# Bleaching wave of photon-induced carbon loss in a methylsilsesquioxane film

## Statement

A film fills the region $x\ge 0$, with $x$ measured inward from its surface. It contains methyl-bearing groups at number density $c(x,t)$, which is uniform and equal to $c_0$ at $t=0$. From $t=0$ on, light of one wavelength enters at $x=0$ with constant photon flux $F_0$ (photons per area and time). If the methyl-bearing groups are the sole absorbers and cease to absorb when they lose their methyl, then

$$
\frac{c(x,t)}{c_0}=\frac{e^{ax}}{e^{ax}+e^{T}-1},\qquad
\frac{F(x,t)}{F_0}=\frac{e^{T}}{e^{ax}+e^{T}-1},
$$

$$
a=s\,c_0,\qquad T=q\,s\,F_0\,t .
$$

Here $F(x,t)$ is the photon flux at depth $x$, $s$ is the absorption cross-section of one methyl-bearing group, and $q$ is the quantum yield, defined as the mean number of groups that lose their methyl per absorbed photon. The constant $a$ is the absorption coefficient of the fresh film, on the natural-logarithm convention, so that $1/a$ is its absorption length. The dimensionless dose $T$ measures the exposure of the surface.

Three properties follow and are proved below:

- Every level of constant $c/c_0$ inside the film moves inward at the same speed at a given time, and this speed tends to $v=qF_0/c_0$.
- The distance between two levels is constant in time once both are inside the film.
- A film of unlimited depth loses $qF_0t$ methyl groups per area up to time $t$.

## Premises

1. **Geometry.** The light is collimated and travels along $+x$. No light travels back toward the surface, and scattering is absent. $F_0$ is the flux just inside the surface.
2. **Absorption.** Each methyl-bearing group absorbs with the same constant cross-section $s>0$. Nothing else in the film absorbs, including a group that has lost its methyl.
3. **Carbon loss.** Each group carries one carbon atom, in its methyl. Absorption removes the methyl with constant quantum yield $q>0$. The released carbon leaves the film at once and does not return, so $c$ is also the carbon density. No other process removes or supplies methyl.
4. **Fixed frame.** The film neither shrinks nor recedes, and the groups do not move.
5. **Instantaneous light.** The transit time of light through the film is set to zero, so that the flux at each instant is governed by the density $c$ at that instant.
6. **Smoothness.** $c$ and $F$ have continuous first derivatives for $x\ge0$, $t\ge0$.

## The two governing equations

Consider a slab between $x$ and $x+dx$. Per unit area it contains $c\,dx$ absorbing groups, which together take up $s\,c\,F\,dx$ photons per unit time. By premises 1, 2 and 5 this equals the drop in flux across the slab:

$$
\frac{\partial F}{\partial x}=-s\,c\,F,\qquad F(0,t)=F_0. \tag{1}
$$

The number of photons absorbed per volume and time is therefore $scF$. By premise 3, each of them removes $q$ groups on average:

$$
\frac{\partial c}{\partial t}=-q\,s\,c\,F,\qquad c(x,0)=c_0. \tag{2}
$$

The equations are coupled. The density controls how much light reaches a given depth, and the light that has arrived controls the density.

## Proof

### Step 1: replace the density by a local dose

Define the dimensionless dose received at depth $x$,

$$
\theta(x,t)=q\,s\int_0^t F(x,t')\,dt'. \tag{3}
$$

Its time derivative is $\partial\theta/\partial t=qsF$. At fixed $x$, equation (2) is linear in $c$ and reads

$$
\frac{\partial c}{\partial t}=-\frac{\partial\theta}{\partial t}\,c .
$$

Consequently $\partial(c\,e^{\theta})/\partial t=0$. Since $\theta(x,0)=0$ and $c(x,0)=c_0$,

$$
c(x,t)=c_0\,e^{-\theta(x,t)}. \tag{4}
$$

At the surface $F=F_0$, and equation (3) gives the boundary value

$$
\theta(0,t)=q\,s\,F_0\,t=T. \tag{5}
$$

### Step 2: obtain an equation in depth alone

Premise 6 permits differentiation of (3) under the integral sign. Inserting (1) gives

$$
\frac{\partial\theta}{\partial x}
=q\,s\int_0^t\frac{\partial F}{\partial x}\,dt'
=-s\int_0^t q\,s\,c\,F\,dt'.
$$

By (2), the integrand $qscF$ equals $-\partial c/\partial t'$. The integral over time can therefore be carried out:

$$
\frac{\partial\theta}{\partial x}
=s\int_0^t\frac{\partial c}{\partial t'}\,dt'
=s\,[\,c(x,t)-c_0\,].
$$

With (4) and $a=sc_0$ this becomes

$$
\frac{\partial\theta}{\partial x}=-a\left(1-e^{-\theta}\right). \tag{6}
$$

Time no longer appears explicitly. At each fixed $t$, (6) is an ordinary differential equation in $x$ with the starting value (5).

### Step 3: make the depth equation linear

Let $w=e^{\theta}-1$. By the chain rule and (6),

$$
\frac{\partial w}{\partial x}
=e^{\theta}\frac{\partial\theta}{\partial x}
=-a\,e^{\theta}\left(1-e^{-\theta}\right)
=-a\left(e^{\theta}-1\right)
=-a\,w .
$$

The solution is $w(x,t)=w(0,t)\,e^{-ax}$, and (5) gives $w(0,t)=e^T-1$. Therefore

$$
e^{\theta(x,t)}=1+\left(e^{T}-1\right)e^{-ax}. \tag{7}
$$

Thus $e^\theta-1$ decays exponentially with depth at every time, with the absorption length of the fresh film.

### Step 4: recover density and flux

Equations (4) and (7) give

$$
\frac{c}{c_0}=e^{-\theta}
=\frac{1}{1+(e^T-1)e^{-ax}}
=\frac{e^{ax}}{e^{ax}+e^T-1}. \tag{8}
$$

The last form results from multiplying numerator and denominator by $e^{ax}$.

For the flux, take the logarithm of (7) and differentiate with respect to time, using $\partial T/\partial t=qsF_0$:

$$
F=\frac{1}{qs}\frac{\partial\theta}{\partial t}
=F_0\,\frac{e^{T}e^{-ax}}{1+(e^T-1)e^{-ax}}
=F_0\,\frac{e^{T}}{e^{ax}+e^T-1}. \tag{9}
$$

### Step 5: verify the solution

Steps 1 to 4 show that any solution satisfying the premises must have the forms (8) and (9). Direct substitution shows that these forms are indeed a solution. Write $D=e^{ax}+e^T-1$. Then

$$
\frac{\partial F}{\partial x}
=-\frac{aF_0e^{T}e^{ax}}{D^2}
=-s\left(\frac{c_0e^{ax}}{D}\right)\left(\frac{F_0e^T}{D}\right)
=-s\,c\,F,
$$

$$
\frac{\partial c}{\partial t}
=-\frac{c_0e^{ax}e^T\,qsF_0}{D^2}
=-q\,s\,c\,F .
$$

At $t=0$, $T=0$ and $D=e^{ax}$, which gives $c=c_0$. At $x=0$, $D=e^T$, which gives $F=F_0$. Both governing equations and both side conditions are satisfied. This completes the proof. $\square$

## Consequences

### Surface and initial profile

At the surface, (8) reduces to $c(0,t)=c_0e^{-T}$, a first-order decay with rate constant $qsF_0$. At the start of exposure, (9) reduces to $F(x,0)=F_0e^{-ax}$, the Beer–Lambert law for the fresh film. At fixed depth, (7) gives $\theta\to\infty$ as $t\to\infty$. The density there tends to zero and, by (9), the flux tends to $F_0$: the depleted region becomes transparent.

### Position and speed of a level

Let $x_f(t)$ be the depth at which the remaining fraction is $c/c_0=f$, with $0<f<1$. Equation (8) gives

$$
(e^T-1)e^{-ax_f}=\frac{1-f}{f},
\qquad
x_f=\frac1a\ln\!\left[\frac{f}{1-f}\left(e^T-1\right)\right]. \tag{10}
$$

The level is inside the film, $x_f>0$, when $e^T>1/f$. In particular, the half-depletion level $f=1/2$ enters at $T=\ln 2$ and then lies at

$$
x_{1/2}=\frac{1}{a}\ln\left(e^T-1\right).
$$

Differentiation of (10) gives

$$
\frac{dx_f}{dt}
=\frac{qsF_0}{a}\,\frac{e^T}{e^T-1}
=\frac{v}{1-e^{-T}},
\qquad
v=\frac{qF_0}{c_0}. \tag{11}
$$

The speed does not contain $f$, so all levels inside the film move together. It exceeds $v$ at every finite time and falls toward $v$ as $T$ grows. The limiting speed does not depend on $s$.

### Shape of the front

For two levels $f_1<f_2$, subtraction of the corresponding expressions (10) gives

$$
x_{f_2}-x_{f_1}
=\frac1a\ln\frac{f_2(1-f_1)}{f_1(1-f_2)}. \tag{12}
$$

Time has cancelled. For $f_1=1/4$ and $f_2=3/4$ the distance is $(2\ln3)/a$, and both levels are inside the film once $e^T>4$.

To obtain the limiting wave, introduce the moving coordinate $\xi=x-vt$. Since $avt=T$, equation (8) becomes

$$
\frac{c}{c_0}
=\frac{1}{1+(1-e^{-T})e^{-a\xi}}
\;\longrightarrow\;
\frac{1}{1+e^{-a\xi}}
\qquad(T\to\infty,\ \xi\text{ fixed}).
$$

The limit is a logistic profile travelling at speed $v$.

### Amount of carbon lost

Equation (6) states that $1-c/c_0=-(1/a)\,\partial\theta/\partial x$. The number of carbon atoms lost per area from a film of thickness $d$ is therefore

$$
N_d=\int_0^d(c_0-c)\,dx
=\frac{c_0}{a}\left[\theta(0,t)-\theta(d,t)\right]
=\frac{T-\theta(d,t)}{s}, \tag{13}
$$

with $\theta(d,t)=\ln[1+(e^T-1)e^{-ad}]$. The solution applies to a film of finite thickness without change, because the depth equation is integrated from the surface inward and premise 1 excludes light returned from below.

Equation (13) is a photon balance. By (3), $\theta(d,t)/(qs)$ is the number of photons per area that have passed through the film, and $T/(qs)=F_0t$ is the number that have entered. Their difference, multiplied by $q$, is $N_d$. When $d\to\infty$, $\theta(d,t)\to0$ and $N_\infty=qF_0t$.

### Why bleaching is required for the wave

Suppose instead that a group without its methyl still absorbs, with cross-section $s_r$ where $0<s_r\le s$, and that this absorption removes no carbon. Equation (2) is unchanged, while (1) becomes

$$
\frac{\partial F}{\partial x}
=-\left[s\,c+s_r(c_0-c)\right]F
=-\left[(s-s_r)c+s_rc_0\right]F .
$$

Multiply by $qs$ and integrate over time. The first term is integrated with (2) and the second with (3):

$$
\frac{\partial\theta}{\partial x}
=-(s-s_r)c_0\left(1-e^{-\theta}\right)-s_rc_0\,\theta. \tag{14}
$$

The flux is positive, because the modified equation integrates to $F_0$ times an exponential. Hence $\theta\ge0$, and the first term on the right of (14) is zero or negative. It follows that

$$
\frac{\partial}{\partial x}\left(\theta\,e^{s_rc_0x}\right)\le0,
\qquad
\theta(x,t)\le T\,e^{-s_rc_0x}.
$$

Half depletion means $\theta=\ln2$, by (4). Once $T>\ln 2$, its depth satisfies

$$
x_{1/2}\le\frac{1}{s_rc_0}\ln\frac{T}{\ln2}. \tag{15}
$$

With residual absorption the half-depletion depth grows at most logarithmically with time, and a front of constant nonzero speed is impossible. Equality holds for $s_r=s$, when the film does not bleach at all.

## Numerical illustration

A model film of methylsilsesquioxane, $\mathrm{CH_3SiO_{3/2}}$, has thickness $d=$ 200 nm and is exposed for 120 s to light of wavelength 121.6 nm from a hydrogen plasma. The premises above are applied to this light alone.

The assumed parameters are a film density of 1200 kg/m³, an irradiance just inside the surface of 150 W/m², a cross-section $s=$ 2 × 10⁻¹⁷ cm² and a quantum yield $q=$ 0.1. The results below are those of the model.

**Density of groups.** Each formula unit has one methyl and a mass of 67.12 amu. Division of the film density by this mass gives $c_0=$ 1.08 × 10²² cm⁻³.

**Photon flux.** The photon energy is $hc_{\mathrm L}/\lambda=$ 10.2 eV, where $h$ is the Planck constant, $c_{\mathrm L}$ the speed of light and $\lambda$ the wavelength. Division of the irradiance by this energy gives $F_0=$ 9.18 × 10¹⁵ cm⁻² s⁻¹.

**Reduced quantities.** The absorption length of the fresh film is $1/a=1/(sc_0)=$ 46.4 nm. The surface dose is $T=qsF_0t=$ 2.20.

Equations (8) and (9) then give the following profile at the end of exposure. The last column is the flux at the start.

| Depth $x$ (nm) | $c/c_0$ | $F/F_0$ at the end | $F/F_0$ at the start |
|---:|---:|---:|---:|
| 0 | 0.110 | 1 | 1 |
| 50 | 0.267 | 0.824 | 0.341 |
| 100 | 0.517 | 0.543 | 0.116 |
| 150 | 0.758 | 0.272 | 0.0396 |
| 200 | 0.902 | 0.110 | 0.0135 |

**Front.** The half-depletion level lies at $x_{1/2}=$ 96.9 nm. The levels $f=1/4$ and $f=3/4$ lie at 45.9 nm and 148 nm, both inside the film. Their separation is 102 nm, as (12) requires. The front moves at 0.959 nm/s, and its limiting speed is $v=$ 0.853 nm/s.

How does the depletion front advance through the film as exposure continues? The plot shows $c/c_0$ from (8) against depth at equal time steps from 40 s to 200 s, with the film density fixed at 1200 kg/m³, the irradiance at 150 W/m², the cross-section at 2 × 10⁻¹⁷ cm² and the quantum yield at 0.1. The curves are shifted copies of one another, and the shift per time step shrinks as the front slows toward its limiting speed.

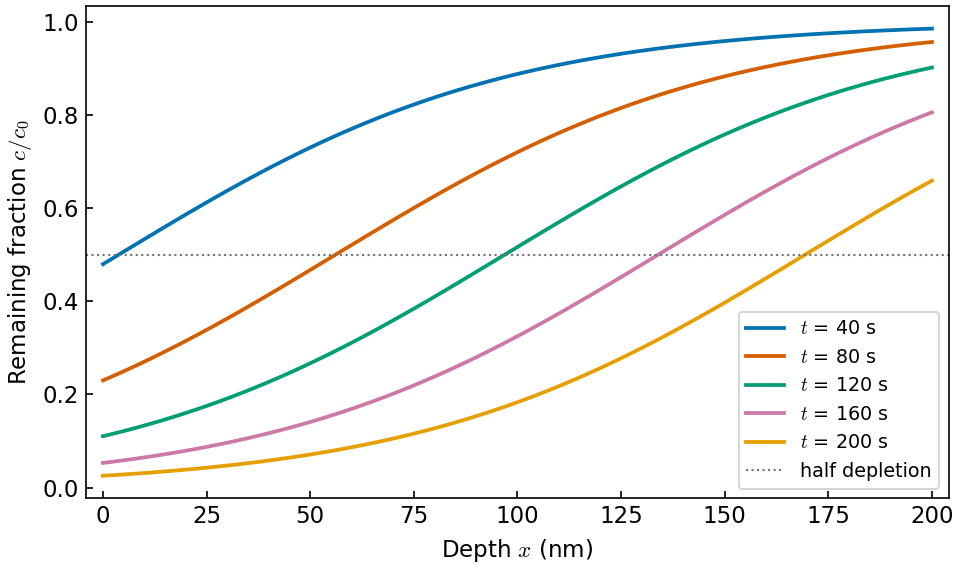

**Carbon balance.** Equation (13) gives a loss of 1.05 × 10¹⁷ carbon atoms per cm², which is 48.8 % of the carbon initially in the film. Of the photons that entered, 4.68 % passed through.

**Effect of bleaching.** If the groups kept their full absorption after losing methyl, (15) with $s_r=s$ would place half depletion at 53.7 nm. In this model, bleaching moves the half-depletion level deeper by 43.2 nm at the same dose.